## From three-dimensional to single-layer nuclei on a substrate that is not wetted

A crystal nucleates on a flat substrate from a reservoir of adatoms. The following conventions hold throughout.

- $\Delta\mu>0$ is the chemical potential of an atom in the reservoir minus that of an atom in the bulk crystal. It stays fixed while a nucleus forms.
- The crystal consists of layers of height $a$, with area $s$ per atom in a layer. An atom occupies the volume $sa$.
- The nucleus is a box with a square base of side $L$ and height $H$. Its top and its four side faces have the same surface free energy $\gamma$ per area.
- $W$ is the adhesion energy per area: the work needed to separate crystal and substrate along their interface. All surface and interface free energies are independent of $\Delta\mu$ and of the size of the nucleus.
- The nucleus is free of misfit strain. Edge and corner energies are set to zero.

The combination $D=2\gamma-W$ is taken to be positive. The barrier of a nucleus is the highest free energy that must be passed on the easiest path from no nucleus to one with negative formation free energy.

### Problem 1. The work of forming a box

Find the free energy $\Delta G(L,H)$ of forming the box. Identify the energy per length of the step that bounds a single-layer nucleus.

**Solution.** The box contains $L^2H/(sa)$ atoms, and each one contributes $-\Delta\mu$. With

$$g=\frac{\Delta\mu}{sa},$$

the volume term is $-gL^2H$.

Let $\gamma_s$ be the surface free energy of the bare substrate and $\gamma_i$ that of the interface. Separating the interface creates one crystal surface and one substrate surface, so $W=\gamma+\gamma_s-\gamma_i$. The base of the box replaces bare substrate by interface, and the top adds crystal surface. Per base area the cost is

$$\gamma+\gamma_i-\gamma_s=2\gamma-W=D .$$

The four side faces cost $4\gamma LH$. Hence

$$\Delta G(L,H)=-gL^2H+DL^2+4\gamma LH .$$

For $H=a$ the side faces cost $4L\,(\gamma a)$. Since the perimeter is $4L$, the step energy per length is $\gamma a$.

### Problem 2. The barrier when the height is free

Let $H$ take any positive value. Find the critical height, the critical side and the barrier.

**Solution.** At fixed height the free energy is a quadratic function of the side:

$$\Delta G=-(gH-D)L^2+4\gamma HL .$$

If $gH\le D$, it is positive for every $L>0$. If $gH>D$, it has a maximum at

$$L^*(H)=\frac{2\gamma H}{gH-D},\qquad B(H)=\frac{4\gamma^2H^2}{gH-D},$$

where $B(H)$ is the value at the maximum. It becomes negative beyond $L=2L^*(H)$.

A continuous path that starts at $L=0$ and reaches negative $\Delta G$ must therefore cross the curve $L=L^*(H)$. The lowest point of this ridge is the barrier, because growth at that fixed height passes the ridge there. The slope along the ridge is

$$\frac{dB}{dH}=\frac{4\gamma^2H\,(gH-2D)}{(gH-D)^2}.$$

It is negative for $H<2D/g$ and positive for $H>2D/g$. The lowest point has

$$H^*=\frac{2D}{g}=\frac{2saD}{\Delta\mu},\qquad L^*=\frac{4\gamma}{g}=\frac{4\gamma sa}{\Delta\mu},$$

and the barrier is

$$\Delta G_{\rm box}=\frac{16\gamma^2D}{g^2}=\frac{16\gamma^2s^2a^2D}{\Delta\mu^2}.$$

A larger driving force makes the critical box both narrower and flatter. The ratio $H^*/L^*=D/(2\gamma)$ does not change.

### Problem 3. The single-layer nucleus

Fix the height at $H=a$. For which driving forces does a critical nucleus exist, and what is its barrier?

**Solution.** With $gH=\Delta\mu/s$, the free energy becomes

$$\Delta G_1(L)=-\left(\frac{\Delta\mu}{s}-D\right)L^2+4\gamma aL .$$

A maximum at positive $L$ requires the bracket to be positive, that is

$$\Delta\mu>sD .$$

Below this value the gain per atom does not repay the cost $sD$ of covering its share of substrate, and a single layer of any size has positive formation free energy. Above it,

$$L_1^*=\frac{2\gamma as}{\Delta\mu-sD},\qquad
\Delta G_1^*=\frac{4\gamma^2a^2s}{\Delta\mu-sD}.$$

### Problem 4. Where the two barriers touch

Compare the barriers of Problems 2 and 3. Then find the barrier of a nucleus whose height may vary continuously but may not fall below one layer.

**Solution.** Measure the driving force by $x=\Delta\mu/(sD)$ and energies by $B_0=4\gamma^2a^2/D$. Then

$$\Delta G_{\rm box}=\frac{4B_0}{x^2},\qquad \Delta G_1^*=\frac{B_0}{x-1},$$

and for $x>1$ the difference is

$$\Delta G_1^*-\Delta G_{\rm box}=B_0\,\frac{(x-2)^2}{x^2(x-1)}\ge 0 .$$

The numerator has a double zero at $x=2$. The curves touch there with a common tangent and do not cross. At this point

$$\Delta\mu=2sD,\qquad H^*=\frac{2a}{x}=a,\qquad \Delta G_{\rm box}=\Delta G_1^*=B_0 .$$

The box is exactly one layer high where the barriers touch.

For $x>2$ the formula for the box still gives the smaller number, but it belongs to a height below $a$, which is excluded. The ridge $B(H)$ rises for all $H>H^*$, so its lowest admissible point is $H=a$. With continuous heights $H\ge a$, the barrier is therefore

$$\Delta G^*=\begin{cases}4B_0/x^2, & x\le 2,\\[2pt] B_0/(x-1), & x\ge 2.\end{cases}$$

In this description flat nuclei take over at $\Delta\mu=2sD$.

### Problem 5. Whole layers

Now let the nucleus have a whole number $n$ of layers and grow sideways at fixed $n$. Which $n$ has the lowest barrier, and where does the single layer take over?

**Solution.** Setting $H=na$ in $B(H)$ gives

$$\Delta G_n^*=B_0\,\frac{n^2}{nx-1},\qquad x>\frac1n .$$

For $x>1/n$ the heights $n$ and $n+1$ both have a critical nucleus, and

$$\frac{\Delta G_{n+1}^*-\Delta G_n^*}{B_0}=\frac{n(n+1)x-(2n+1)}{[(n+1)x-1]\,(nx-1)} .$$

The denominator is positive. The barriers of $n$ and $n+1$ layers are equal at

$$x_n=\frac{2n+1}{n(n+1)}=\frac1n+\frac1{n+1}.$$

Above $x_n$ the thinner nucleus has the lower barrier, and below it the thicker one. Because $x_n$ decreases as $n$ grows, $n\ge2$ layers give the lowest barrier of all heights for $x_n<x<x_{n-1}$. The single layer gives it for $x>x_1$, that is for

$$\Delta\mu>\tfrac32\,sD .$$

The two thresholds answer different questions. At $2sD$ the critical height of the continuous box has shrunk to one layer. Between $\tfrac32sD$ and $2sD$ that height lies between one and two layers. A nucleus made of whole layers cannot adopt it, and of the available heights the single layer has the lowest barrier.

At which driving force does the single layer take over, and why does the answer depend on whether the height is continuous? The plot shows the barriers of one layer, of two layers and of the box of any height against $x$, in units of $B_0$ and with $\gamma$, $a$, $s$ and $D$ held fixed. The one-layer curve crosses the two-layer curve at $x=\tfrac32$ but only touches the box curve at $x=2$, beyond which the box curve belongs to excluded heights below one layer.

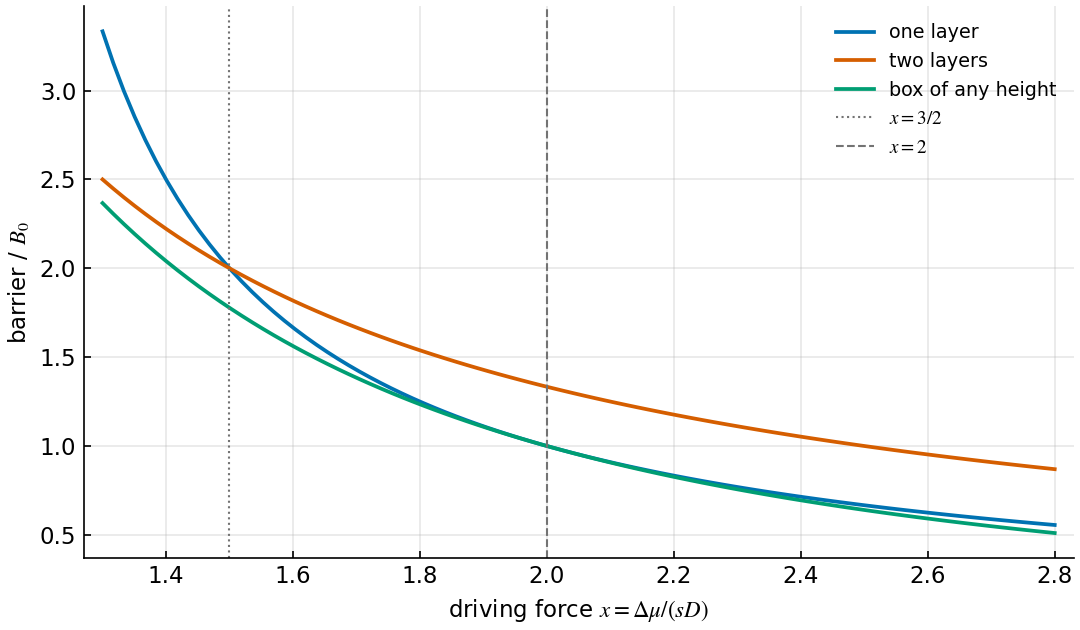

### Problem 6. The driving force supplied by adatoms

Adatoms without mutual interaction occupy a fraction $\theta<\tfrac12$ of the substrate sites, with at most one adatom per site. Moving an adatom into the bulk crystal lowers the energy by $E$. The vibrational free energies of an adatom and of a crystal atom are taken as equal. Find $\Delta\mu(T)$ and the temperatures at which the two thresholds are reached at fixed $\theta$.

**Solution.** The number of ways to place $N$ adatoms on $M$ sites is $M!/[N!(M-N)!]$. For large $N$ and $M-N$, Stirling's formula gives the free energy per site, measured from the same atoms in the bulk crystal:

$$f(\theta)=E\theta+k_BT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Its derivative with respect to $\theta$ is the free energy of one added adatom relative to the crystal:

$$\Delta\mu=E-k_BT\,\lambda,\qquad \lambda=\ln\frac{1-\theta}{\theta}>0 .$$

At fixed coverage, cooling raises the driving force. The value $\Delta\mu=x\,sD$ is reached at

$$T_x=\frac{E-x\,sD}{k_B\lambda},$$

provided $E>x\,sD$. Below $T_{3/2}$ the single layer has the lowest barrier among whole-layer nuclei. Below the lower temperature $T_2$ the critical box with continuous height would also be thinner than one layer.

### Problem 7. A metal on an oxide at low temperature

Apply the results to a model system of the kind Ag on MgO(001): an fcc metal with (001) layers on a flat oxide surface. The assumed parameters are $\gamma=$ 1.2 J/m², $W=$ 1.8 J/m², $a=$ 0.2 nm, $E=$ 0.9 eV and $\theta=$ 0.0001. They define the model and are not properties of silver or magnesium oxide. Compare the nuclei at 600 K and at 200 K.

**Solution.** Let the cubic cell have edge $a_c$. A (001) layer has two atoms per area $a_c^2$, and the layer spacing is $a_c/2$. Therefore $s=a_c^2/2=2a^2=$ 0.0800 nm². The top and the sides of the box are all faces of the type {001}, so cubic symmetry gives them the same $\gamma$.

The excess energy is $D=2\gamma-W=$ 0.600 J/m². The characteristic driving forces are

- $sD=$ 0.300 eV, above which a critical single-layer nucleus exists;
- $\tfrac32sD=$ 0.449 eV, where one layer takes over from two;
- $2sD=$ 0.599 eV, where the continuous box is one layer high.

At the assumed coverage these last two values are reached at $T_{3/2}=$ 568 K and $T_2=$ 379 K. The higher of the two given temperatures lies above both thresholds and the lower one lies below both. The formulas of Problems 4 to 6 give:

| Quantity | At 600 K | At 200 K |
|---|---:|---:|
| $\Delta\mu$ (eV) | 0.424 | 0.741 |
| $x=\Delta\mu/(sD)$ | 1.41 | 2.47 |
| Continuous critical height $H^*/a=2/x$ | 1.41 | 0.808 |
| One-layer barrier $\Delta G_1^*$ (eV) | 5.78 | 1.63 |
| Two-layer barrier $\Delta G_2^*$ (eV) | 5.24 | 2.43 |

At 600 K, $x$ lies between $x_2=\tfrac56$ and $x_1=\tfrac32$, so the two-layer nucleus has the lowest barrier of all whole-layer heights. Its critical side is $4\gamma a/[D(2x-1)]=$ 0.875 nm.

At 200 K, $x$ exceeds 2. The continuous height is below one layer, and the single layer has the lowest barrier in both descriptions. Its critical side is $2\gamma a/[D(x-1)]=$ 0.543 nm, which corresponds to $(L_1^*)^2/s=$ 3.68 atoms in the continuum count.

The two-layer barrier at 200 K is higher than the one-layer barrier by 46.5 $k_BT$. The one-layer barrier itself is 94.3 $k_BT$. The first number ranks the two nuclei, while the second enters the Boltzmann factor for forming the favoured one.

Cooling at fixed adatom coverage thus changes the favoured nucleus of this model from two layers to one, although $D>0$ at both temperatures. The flat nucleus is selected by the driving force, without wetting of the substrate.